# Energy per retained atom under resputtering

## The balance of atoms and energy

Ions that strike a growing film bring energy to it and remove atoms from it. The ion energy per atom of the finished film therefore depends on the ion flux in two ways: through the energy supplied, and through the number of atoms that remain. We take the following premises.

1. The film is flat, and the fluxes are steady and uniform. The flux of film-forming atoms that arrive and stick is $J$, the ion flux is $J_\mathrm{i}$, and the arrival ratio is $R=J_\mathrm{i}/J$.
2. Each ion brings the kinetic energy $E$. A molecular ion counts as one ion, and $E$ is the energy of the whole molecule. We count the incident energy, without subtracting what reflected or sputtered particles carry away.
3. The resputtering yield $Y>0$ is the mean number of film atoms that one ion removes and that do not return. At fixed ion energy and angle of incidence it is a constant, independent of $R$ and of the film thickness.
4. The ions add no atoms to the film beyond those counted in $J$.

The net flux of atoms retained is the arriving flux less the sputtered flux,

$$
G=J-YJ_\mathrm{i}=J(1-RY). \tag{1}
$$

The ions deliver the power $EJ_\mathrm{i}$ per unit area. As long as $G>0$, the ion energy per retained atom is the quotient of the two,

$$
\varepsilon=\frac{EJ_\mathrm{i}}{G}=\frac{RE}{1-RY},\qquad R<\frac1Y . \tag{2}
$$

The numerator $RE$ is the energy per arriving atom, and the denominator $f=1-RY$ is the fraction of the arriving atoms that is retained. Net growth stops at $R=1/Y$, where $f$ vanishes. For larger $R$, Eq. (1) describes the erosion of a film that is already present.

The derivative $\partial\varepsilon/\partial R=E/(1-RY)^2$ is positive, so $\varepsilon$ rises monotonically from zero to infinity on the interval $0\le R<1/Y$. Each chosen value of $\varepsilon$ thus belongs to one arrival ratio. Writing Eq. (2) as $\varepsilon=R(E+\varepsilon Y)$ gives this ratio:

$$
R=\frac{\varepsilon}{E+\varepsilon Y}. \tag{3}
$$

It is useful to introduce $\varepsilon_*=E/Y$, the ion energy spent per atom removed. Substituting Eq. (3) into $f=1-RY$, and differentiating Eq. (2) at fixed $E$ and $Y$, we find

$$
f=\frac{1}{1+\varepsilon/\varepsilon_*},\qquad
\frac{\partial\ln\varepsilon}{\partial\ln R}=\frac1f=1+\frac{\varepsilon}{\varepsilon_*}. \tag{4}
$$

At $\varepsilon=\varepsilon_*$ half of the arriving atoms are lost again. The factor by which resputtering slows the growth is also the factor by which it amplifies a small relative change of $R$ in $\varepsilon$.

If premise 4 is dropped and each ion leaves on average $s$ further atoms in the film, the retained flux becomes $J+sJ_\mathrm{i}-YJ_\mathrm{i}$. Then $Y-s$ takes the place of $Y$ in Eqs. (1)–(3). Growth stops at $R=1/(Y-s)$ if $Y>s$, and it continues at every $R$ if $Y\le s$.

## Counting atoms in an oxide under oxygen ions

Consider a model of silicon dioxide grown from a flux $J_\mathrm{Si}$ of silicon atoms, all of which stick, under a beam of $\mathrm{O_2^+}$ ions. These ions consist of a constituent of the film, so $J$ and $Y$ have to be defined in a way that satisfies premise 4.

We assume that the beam and the surrounding gas together supply oxygen in excess, and that the film keeps the composition $\mathrm{SiO_2}$. Missing oxygen is replaced at once, and surplus oxygen leaves. Let $y$ be the mean number of silicon atoms removed per ion. Silicon is retained at the net rate $J_\mathrm{Si}-yJ_\mathrm{i}$ per unit area. The fixed composition makes the net uptake of oxygen twice as large, whatever its source, so that

$$
G=3\,(J_\mathrm{Si}-yJ_\mathrm{i}).
$$

This is Eq. (1) with

$$
J=3J_\mathrm{Si},\qquad Y=3y,\qquad R=\frac{J_\mathrm{i}}{3J_\mathrm{Si}}. \tag{5}
$$

Each arriving silicon atom is thus counted together with the two oxygen atoms that it binds. An oxygen atom from the beam that stays in the film is either one of these two or a replacement for one that was lost, and it is not counted again. The product

$$
x\equiv RY=\frac{yJ_\mathrm{i}}{J_\mathrm{Si}} \tag{6}
$$

is the same whether we count atoms or formula units. The energy per retained formula unit is $3\varepsilon$.

The oxygen balance restricts what the beam can do without the gas. Each retained formula unit needs two oxygen atoms, and each ion brings two. If the beam is the sole source of oxygen, the composition $\mathrm{SiO_2}$ requires $J_\mathrm{i}\ge G/3$, which is equivalent to

$$
R\ge\frac{1}{3+Y},\qquad\text{or}\qquad \varepsilon\ge\frac E3 . \tag{7}
$$

A stoichiometric film with $\varepsilon<E/3$ must therefore take part of its oxygen from the gas.

## A single column

Equation (2) relates mean fluxes. To follow individual atoms we use a model with one site, one variable and two processes. The site carries a column of $\mathrm{SiO_2}$ units, and the variable is its height $h=0,1,2,\dots$ above a substrate that is not eroded.

- Silicon atoms arrive as a Poisson process of rate $a$. Each one adds a unit to the top of the column.
- Ions arrive as an independent Poisson process of rate $b$. If $h\ge1$, each ion removes the top unit with probability $y$ and otherwise leaves the height unchanged. If $h=0$, it removes nothing.

Because $y$ is now a probability, the model covers $0<y\le1$, that is, $Y\le3$. For a column of cross-section $A$ the rates are $a=J_\mathrm{Si}A$ and $b=J_\mathrm{i}A$. Equations (5) and (6) give $b/a=3R$ and $by/a=x$. The height is therefore a random walk that steps up at the rate $a$ and, for $h\ge1$, steps down at the rate $ax$.

### The cost of one more unit

Let $t_n$ be the mean time that the column needs to reach the height $n+1$ for the first time, starting from $n$. This time is finite for every $x$, since from any height up to $n$ a run of at most $n+1$ arrivals without a removal completes the passage, and such a run has a nonzero probability in any fixed interval.

From the bare substrate the first step is upward, so $t_0=1/a$. For $n\ge1$ the height changes after a mean wait of $1/[a(1+x)]$. With probability $1/(1+x)$ the step is upward and the passage is complete. With probability $x/(1+x)$ it is downward, and the column must first regain the height $n$ and then start again. Hence

$$
t_n=\frac{1}{a(1+x)}+\frac{x}{1+x}\,(t_{n-1}+t_n).
$$

Multiplying by $a(1+x)$ and cancelling $axt_n$ on both sides leaves $at_n=1+x\,at_{n-1}$. With $at_0=1$ the solution is

$$
at_n=1+x+\dots+x^n=\frac{1-x^{n+1}}{1-x}, \tag{8}
$$

where the last form holds for $x\ne1$.

To convert a time into an energy we use Wald's identity: if a Poisson process of rate $b$ is observed up to a stopping time of finite mean $t$, the mean number of events is $bt$. The first passage is such a time, because the events up to a given moment decide whether it has occurred. The passage from $n$ to $n+1$ therefore takes $bt_n$ ions on average and gains three atoms. Its energy per atom gained is $Ebt_n/3=RE\,at_n$. For $x<1$ and a thick column this becomes

$$
\lim_{n\to\infty}RE\,at_n=RE\sum_{k=0}^{\infty}x^k=\frac{RE}{1-RY}. \tag{9}
$$

The column reproduces Eq. (2). By the same identity, $at_n$ is the mean number of silicon atoms that arrive during the passage. The factor $1/(1-x)$ is thus the number of units that must be deposited to gain one.

### A film of finite thickness

Start from the bare substrate and stop when the height first reaches $N$. The mean duration is $T_N=t_0+\dots+t_{N-1}$, and summing Eq. (8) gives

$$
aT_N=\frac{N}{1-x}-\frac{x\,(1-x^N)}{(1-x)^2}. \tag{10}
$$

The film then contains $3N$ atoms and has cost the mean ion energy $EbT_N$. Its energy per retained atom is

$$
\varepsilon_N=RE\,\frac{aT_N}{N}
=\frac{RE}{1-x}\left[1-\frac{x\,(1-x^N)}{N(1-x)}\right]. \tag{11}
$$

For $N=1$ this is $\varepsilon_1=RE$, since the run ends before anything can be removed. The case $N=2$, with the three heights 0, 1 and 2, is the smallest in which resputtering acts. It has $aT_2=2+x$ and $\varepsilon_2=RE\,(1+x/2)$.

The behaviour at large $N$ falls into three cases.

**For $0<x<1$**, the energy $\varepsilon_N$ approaches the value $\varepsilon$ of Eq. (2) from below. Since $x/(1-x)=\varepsilon/\varepsilon_*$, Eq. (11) gives

$$
0<1-\frac{\varepsilon_N}{\varepsilon}=\frac{\varepsilon}{\varepsilon_*}\,\frac{1-x^N}{N}<\frac{\varepsilon}{N\varepsilon_*}. \tag{12}
$$

The growth rate $N/T_N$ tends to $a(1-x)$, which is Eq. (1) written for one column.

**For $x=1$**, the sum in Eq. (8) is $n+1$, so that

$$
aT_N=\frac{N(N+1)}{2},\qquad \varepsilon_N=\frac{N+1}{2}\,\varepsilon_* . \tag{13}
$$

Fluctuations still carry the column to any given height. The rate $N/T_N=2a/(N+1)$ tends to zero, however, and the energy per retained atom grows without bound.

**For $x>1$**, the leading term of Eq. (10) is $x^{N+1}/(x-1)^2$, and the cost of a film rises exponentially with its thickness. A column left to itself then has a stationary distribution of heights $P_h$. Balancing the upward and downward steps between neighbouring heights gives $aP_h=axP_{h+1}$, and after normalisation

$$
P_h=\left(1-\frac1x\right)x^{-h},\qquad \langle h\rangle=\frac{1}{x-1}. \tag{14}
$$

In the column model, $R=1/Y$ thus separates steady growth from a layer of bounded mean thickness.

## Comparison with the general balance

At finite $N$, Eq. (11) differs from Eq. (2) because the column does not satisfy premise 3 throughout the run. Its yield is $Y$ while it is covered and zero while the substrate is bare. We now show that this accounts for the whole difference.

Let $u_n$ be the mean time spent at $h=0$ during the passage from $n$ to $n+1$. Then $u_0=1/a$. For $n\ge1$ the wait before the first step contributes nothing, and the argument that led to Eq. (8) gives

$$
u_n=\frac{x}{1+x}\,(u_{n-1}+u_n),\qquad\text{so that}\qquad u_n=x\,u_{n-1}=\frac{x^n}{a}.
$$

The mean time for which the substrate is bare during the whole run is $B_N=u_0+\dots+u_{N-1}$. Define the yield of the run, $Y_N$, as the mean number of atoms removed divided by the mean number of ions. The first is $Yb(T_N-B_N)$ and the second is $bT_N$. Therefore

$$
aB_N=\frac{1-x^N}{1-x},\qquad Y_N=Y\left(1-\frac{B_N}{T_N}\right). \tag{15}
$$

Equations (10) and (15) combine to $(1-x)\,aT_N+x\,aB_N=N$, which states that the units deposited less the units removed equal the units present. Dividing by $aT_N$ gives $1-RY_N=N/(aT_N)$, and Eq. (11) becomes

$$
\varepsilon_N=\frac{RE}{1-RY_N}. \tag{16}
$$

The general balance therefore holds for every $N$ and every $x$ when the yield of the run is used in it. The case $x=1$ follows by continuity, since $aT_N$ and $aB_N$ are polynomials in $x$.

For the model with three heights, $aB_2=1+x$ and $Y_2=Y/(2+x)$. Then $1-RY_2=2/(2+x)$, and Eq. (16) returns $\varepsilon_2=RE\,(1+x/2)$. For $x<1$ and $N\to\infty$, the time $B_N$ stays bounded while $T_N$ grows, so that $Y_N\to Y$ and Eq. (16) goes over into Eq. (2).

## Which atoms the ions strike

The balance divides the energy of all ions by the number of atoms that remain. The column model also tells us how much of that energy arrives on units that remain and how much on units that are later removed. For this purpose we let the growth run indefinitely and assign each ion to the unit that is on top when it arrives.

### Survival of a unit

Mark a unit that has just been deposited. Let $k$ be the number of units above it, with $k=-1$ meaning that it has been removed. Let $p_k$ be the probability of reaching $-1$ before reaching some level $m\ge1$. Conditioning on the next step gives

$$
(1+x)\,p_k=p_{k+1}+x\,p_{k-1},\qquad p_{-1}=1,\quad p_m=0 .
$$

For $x\ne1$ the independent solutions are a constant and $x^k$. The boundary values select

$$
p_k=\frac{x^{k+1}-x^{m+1}}{1-x^{m+1}} . \tag{17}
$$

The probability that the marked unit is ever removed is the limit of $p_0$ as $m\to\infty$. It equals $x$ for $x<1$ and 1 for $x>1$. At $x=1$ the solution is linear in $k$, and $p_0=m/(m+1)$ also tends to 1. Below the threshold each deposited unit thus survives with probability $1-x$, which is the retained fraction $f$ of the balance. At and above the threshold each unit is eventually removed.

### Time spent on top

Take $x<1$, and consider a clock that runs while the marked unit is on top. Three kinds of event change its state:

- It is removed, at the rate $ax$.
- It is covered by a unit that survives, at the rate $a(1-x)$.
- It is covered by a unit that is later removed, at the rate $ax$.

An event of the third kind stops the clock until the marked unit is uncovered again. An event of either of the first two kinds ends its exposure for good, and their rates add up to $a$. For competing Poisson processes, the time of the first event is independent of which process supplies it. The total time on top therefore has the mean $1/a$, both for units that survive and for units that are removed.

The ions that remove nothing form a Poisson process of rate $b(1-y)$, which is independent of the history of the height. A surviving unit is therefore struck by $b(1-y)/a=3R(1-y)$ ions on average. The energy per atom that arrives on it is

$$
\varepsilon_\mathrm{top}=RE\,(1-y). \tag{18}
$$

A unit that is removed receives the same mean energy and, in addition, the energy of the ion that removes it, which is $E/3$ per atom. There are $x/(1-x)$ removed units for each surviving one. With $xE/3=REy$, the two contributions add up to

$$
RE(1-y)+\frac{x}{1-x}\left[RE(1-y)+\frac E3\right]
=\frac{RE(1-y)+REy}{1-x}=\varepsilon . \tag{19}
$$

This is a second derivation of Eq. (2), and it divides $\varepsilon$ into two parts. The share that arrives on surviving units is

$$
\frac{\varepsilon_\mathrm{top}}{\varepsilon}=(1-y)(1-x). \tag{20}
$$

As $R\to1/Y$, the energy $\varepsilon_\mathrm{top}$ tends to the finite value $(1-y)\,\varepsilon_*$. In the column model the divergence of $\varepsilon$ therefore comes from the growing number of units that are struck and removed for each one that stays. Equation (2) follows from the four premises on mean fluxes. Equation (18) needs the further premises of the column: Poisson arrivals, removal of one unit at a time from the top, and the assignment of each ion to the top unit.

## Numerical example

Take $\mathrm{O_2^+}$ ions of energy 400 eV and a silicon flux of 1.0 × 10¹⁵ cm⁻² s⁻¹. For the model oxide we assume a silicon yield $y$ of 0.2 and a number density $\rho$ of formula units of 2.2 × 10²² cm⁻³. The results below are those of this model.

The yield in atoms per ion is $Y$ = 0.60, and $\varepsilon_*$ = 667 eV. The growth speed is $v=G/(3\rho)=fJ_\mathrm{Si}/\rho$, which is 0.455 nm/s without ions. The current density of the singly charged ions is $j=eJ_\mathrm{i}=3eRJ_\mathrm{Si}$, with $e$ the elementary charge. Net growth stops at $R$ = 1.67, or $j$ = 0.801 mA/cm².

For four chosen values of $\varepsilon$, Eqs. (3), (4) and (18) give the following conditions.

| $\varepsilon$ (eV) | $R$ | $f$ | $j$ (mA/cm²) | $v$ (nm/s) | $\varepsilon_\mathrm{top}$ (eV) |
|---|---|---|---|---|---|
| 20 | 0.0485 | 0.971 | 0.0233 | 0.441 | 15.5 |
| 100 | 0.217 | 0.870 | 0.104 | 0.395 | 69.6 |
| 500 | 0.714 | 0.571 | 0.343 | 0.260 | 229 |
| 2000 | 1.25 | 0.250 | 0.601 | 0.114 | 400 |

The first two rows lie below $E/3$ = 133 eV, so by Eq. (7) they require oxygen from the gas. The last column stays below its limit of 533 eV even where $\varepsilon$ exceeds that limit.

In the third row, $x$ = 0.429, and 45.7 % of the ion energy arrives on units that survive. The sensitivity in Eq. (4) is 1.75. A finite increase of the ion flux by 10 % raises $\varepsilon$ by 18.9 %, according to Eq. (2). If resputtering were ignored and the ratio were set to $\varepsilon/E$ = 1.25, the film would receive 2000 eV per retained atom, which is 4 times the chosen value. For any chosen $\varepsilon\ge\varepsilon_*$, that setting would give $RY\ge1$ and no net growth.

To give the column a size, let each unit be a cube of edge $d=\rho^{-1/3}$ = 0.357 nm, so that $A=d^2$ and $a$ = 1.27 s⁻¹. The next table evaluates Eqs. (11), (13) and (15) at the arrival ratio of the third row, at the threshold, and at a ratio above the threshold.

| $N$ | $\varepsilon_N$ (eV), $x$ = 0.429 | $Y_N$, $x$ = 0.429 | $\varepsilon_N$ (eV), $x=1$ | $\varepsilon_N$ (eV), $x$ = 1.2 |
|---|---|---|---|---|
| 1 | 286 | 0 | 667 | 800 |
| 2 | 347 | 0.247 | 1000 | 1280 |
| 10 | 463 | 0.535 | 3670 | 8460 |
| 50 | 492 | 0.588 | 17000 | 4.36 × 10⁶ |
| $\infty$ | 500 | 0.600 | $\infty$ | $\infty$ |

Above the threshold, at $x$ = 1.2, the stationary column of Eq. (14) has a mean height of 5.0 units, and the thicker films in the last column are reached through fluctuations about that height. Below the threshold, at $x$ = 0.429, a film of 50 units is 17.8 nm thick and takes 67.7 s on average to grow. Its energy per retained atom lies 1.50 % below the value $RE/(1-RY)$ of the general balance, in agreement with Eq. (12).

The thickness $N$ runs from 1 to 50 units in the figure, which shows $\varepsilon_N$ from Eqs. (11) and (13) as continuous curves for $x$ = 0.429, $x=1$ and $x$ = 1.2, at fixed $E$ = 400 eV and $Y$ = 0.60. Below the threshold the energy per retained atom levels off at the 500 eV of the general balance. At the threshold it grows in proportion to $N+1$, and above it the rise becomes nearly exponential in $N$.

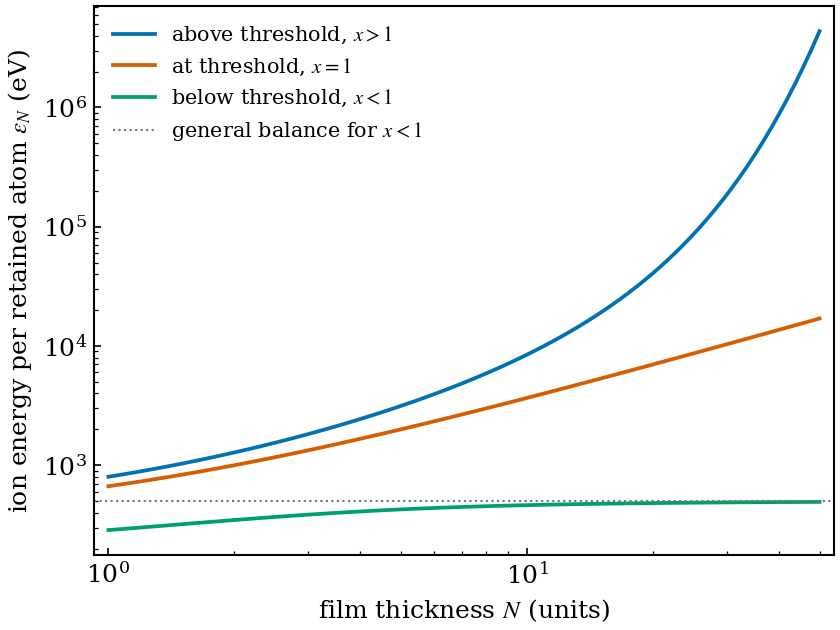

